# Seam length of a conformally filled trench from interrupted plating runs

Cross-sections taken before a trench closes determine its initial width $w$, its depth $h$ and the growth speed $v$ of the deposit. From these follow the closing time and the length of the central seam. This page derives the estimates and their errors for additive-free copper in a damascene trench, modelled as conformal growth.

## Model

The results hold under three premises.

1. The trench is long, with vertical walls, a flat floor, sharp corners and $h>w/2$. Its dimensions refer to the surface on which plating starts.
2. From time $t=0$, every exposed point of the surface advances along its normal at the same constant speed $v$, however narrow the gap becomes. Copper fills the points within a distance $vt$ of the initial solid.
3. Growth stops where two fronts meet.

Measure $x$ across the trench from its centre line and $z$ upward from the initial floor. The flat field outside the trench then starts at $z=h$.

For $vt<w/2$ the copper surface consists of a floor at $z=vt$, two walls at $x=\pm(w/2-vt)$, quarter circles of radius $vt$ about the upper corners $(\pm w/2,\,h)$, and the field at $z=h+vt$. The straight walls run from the floor up to $z=h$. The gap $g$ between them and the depth $D$ of the floor below the plane $z=h$ are

$$g(t)=w-2vt,\qquad D(t)=h-vt. \tag{1}$$

The gap vanishes along the whole straight wall at one instant $t_c$, when the floor has risen by $vt_c=w/2$. The walls meet in a seam of zero width that runs from $z=w/2$ to $z=h$:

$$t_c=\frac{w}{2v},\qquad L=D(t_c)=h-\frac w2. \tag{2}$$

After $t_c$ the two arcs meet at $z=h+\sqrt{v^2t^2-w^2/4}$. This continuation lies in the copper above the trench and is not counted in $L$. Thus $L$ is the seam length left after polishing back to $z=h$.

## Data

Identical trenches are plated for $n=5$ different times and sectioned at right angles to their length. The readings below were made up for this exercise and are rounded to whole nanometres.

| Time $t_i$ (s) | Gap $g_i$ (nm) | Floor depth $D_i$ (nm) |
|---|---|---|
| 15 | 87 | 495 |
| 30 | 68 | 482 |
| 45 | 56 | 479 |
| 60 | 38 | 472 |
| 75 | 26 | 460 |

The reading errors are taken as independent and Gaussian with zero mean. Their assumed standard deviations, rounding included, are $\sigma_g=$ 2 nm and $\sigma_D=$ 3 nm. The times are taken as free of error.

**Problem.** Find $w$, $h$, $v$, $t_c$ and $L$, each with its standard deviation.

## Inversion

Eliminating $vt$ from (1) gives

$$D(t)-\tfrac12 g(t)=h-\tfrac12 w=L .$$

A single section therefore yields the seam length without a clock. Its two readings cannot fix the three parameters $w$, $h$ and $v$; that takes sections at two or more different times.

To use all readings, minimise

$$\chi^2=\sum_{i=1}^n\left[p\left(\frac{g_i-w}{2}+vt_i\right)^2+q\,(D_i-h+vt_i)^2\right],$$

with weights $p=4/\sigma_g^2$ and $q=1/\sigma_D^2$. Let a bar denote the mean over the sections and a hat an estimate. Define $\tau_i=t_i-\bar t$ and $S=\sum_i\tau_i^2$. Setting the derivatives with respect to $w$ and $h$ to zero gives

$$\hat w=\bar g+2\hat v\,\bar t,\qquad \hat h=\bar D+\hat v\,\bar t. \tag{3}$$

With (3) inserted, the two brackets in $\chi^2$ become $(g_i-\bar g)/2+\hat v\tau_i$ and $D_i-\bar D+\hat v\tau_i$. The condition on the derivative with respect to $v$, together with $\sum_i\tau_i=0$, then gives

$$\hat v=\frac{p\,v_g+q\,v_D}{p+q},\qquad v_g=-\frac{\sum_i\tau_i g_i}{2S},\qquad v_D=-\frac{\sum_i\tau_i D_i}{S}. \tag{4}$$

Here $v_g$ is the wall speed fitted to the gaps alone, and $v_D$ is the floor speed fitted to the depths alone. Substituting (3) into (2) gives

$$\hat t_c=\bar t+\frac{\bar g}{2\hat v},\qquad \hat L=\bar D-\frac{\bar g}{2}. \tag{5}$$

The data give $\bar t=$ 45.0 s, $S=$ 2250 s², $\bar g=$ 55.0 nm and $\bar D=$ 477.6 nm. The two speeds are $v_g=$ 0.507 nm/s and $v_D=$ 0.533 nm/s.

## How the reading errors carry through

The means have variances $\sigma_g^2/n$ and $\sigma_D^2/n$. The speeds in (4) are linear in the readings, so their variances are

$$\operatorname{Var}v_g=\frac{\sigma_g^2\sum_i\tau_i^2}{4S^2}=\frac1{pS},\qquad \operatorname{Var}v_D=\frac1{qS}.$$

They come from separate readings and are independent. Their weighted mean therefore has

$$\sigma_v^2=\frac{p^2/(pS)+q^2/(qS)}{(p+q)^2}=\frac{1}{(p+q)S}.$$

The covariance of a mean with the speed fitted to the same readings is proportional to $\sum_i\tau_i$ and vanishes. Hence $\bar g$, $\bar D$ and $\hat v$ are uncorrelated, and their contributions to any linear combination add in quadrature. From (3),

$$\sigma_w^2=\frac{\sigma_g^2}{n}+4\bar t^{\,2}\sigma_v^2,\qquad \sigma_h^2=\frac{\sigma_D^2}{n}+\bar t^{\,2}\sigma_v^2,\qquad \operatorname{Cov}(\hat w,\hat h)=2\bar t^{\,2}\sigma_v^2 .$$

The covariance is positive because an overestimated speed raises both dimensions when the lines are extended back to $t=0$. In the seam length this shared error cancels:

$$\sigma_L^2=\sigma_h^2+\frac{\sigma_w^2}{4}-\operatorname{Cov}(\hat w,\hat h)=\frac1n\left(\sigma_D^2+\frac{\sigma_g^2}{4}\right). \tag{6}$$

The closing time is not linear in $\hat v$. To first order in the errors $\delta\bar g$ and $\delta\hat v$, equation (5) gives

$$\delta\hat t_c=\frac{\delta\bar g}{2\hat v}-(\hat t_c-\bar t)\frac{\delta\hat v}{\hat v},$$

so that

$$\sigma_{t_c}^2=\frac{1}{\hat v^2}\left[\frac{\sigma_g^2}{4n}+(\hat t_c-\bar t)^2\sigma_v^2\right]. \tag{7}$$

At fixed $n$ and $S$, moving the sections closer to closure reduces (7). The choice of times does not enter (6).

## Results

| Quantity | Estimate | Standard deviation |
|---|---|---|
| Width $w$ (nm) | 100.8 | 2.0 |
| Depth $h$ (nm) | 500.5 | 1.6 |
| Speed $v$ (nm/s) | 0.509 | 0.020 |
| Closing time $t_c$ (s) | 99.0 | 2.3 |
| Seam length $L$ (nm) | 450.1 | 1.4 |

The estimates satisfy $\hat h>\hat w/2$, and every section precedes $\hat t_c$, as (1) requires. In the model the seam occupies 90 % of the trench depth. The readings were made for a trench 100 nm wide and 500 nm deep, with an assumed speed of 0.5 nm/s. Each of these three values is recovered within one standard deviation.

Dropping the covariance from (6) would overstate $\sigma_L$ as 1.9 nm. The depth readings supply 90 % of the variance of $\hat L$, so halving $\sigma_D$ gains more than halving $\sigma_g$.

## Checks of the model

The minimum of $\chi^2$ is 6.4. For a linear fit with Gaussian errors it has expectation $2n-3=7$ and standard deviation $\sqrt{2(2n-3)}=$ 3.7. The scatter is thus consistent with (1) and the assumed errors.

Premise 2 requires equal wall and floor speeds. Their difference $v_D-v_g$ has variance $(1/p+1/q)/S$ and comes out as 0.027 ± 0.067 nm/s, within one standard deviation of zero. Both checks concern the sampled times. Extending (1) from the last section to closure rests on premise 2.

Wall and floor readings are compared with the fit by plotting the half-gaps $g_i/2$ and the reduced depths $D_i-\hat L$ against time, with $\hat L=$ 450.1 nm. Both sets scatter about the single line $\hat w/2-\hat v t$ with $\hat v=$ 0.509 nm/s, as equal wall and floor speeds require. The line reaches zero at $\hat t_c=$ 99.0 s, which is 24 s after the last section.

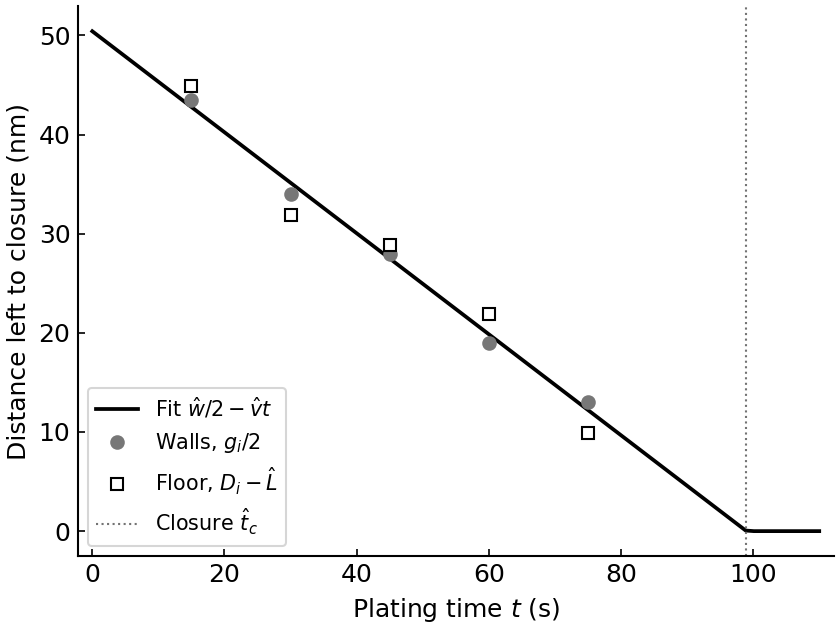

## Errors shared by all sections

**Delayed start.** If growth begins at clock time $t_0$, equation (1) becomes

$$g=(w+2vt_0)-2vt,\qquad D=(h+vt_0)-vt .$$

These lines have the same form as before, so $\chi^2$ cannot reveal the delay. The fit overestimates $w$ by $2vt_0$ and $h$ by $vt_0$. For an assumed $t_0=$ 5 s, the shifts are 5.1 nm and 2.5 nm. They cancel in $\hat L=\hat h-\hat w/2$, and $\hat t_c$ still estimates the clock reading at closure.

**Wrong length scale.** If every length is read too large by a factor $1+\varepsilon$, equations (3) to (5) multiply $\hat w$, $\hat h$, $\hat v$ and $\hat L$ by that factor and leave $\hat t_c$ unchanged. To first order the seam length shifts by $\varepsilon\hat L$, which is 4.5 nm for an assumed $\varepsilon=$ 1 %. This exceeds $\sigma_L$ and does not fall as sections are added. For the scale error to stay below the random error of the seam length, the calibration must satisfy $|\varepsilon|<\sigma_L/\hat L=$ 0.31 %.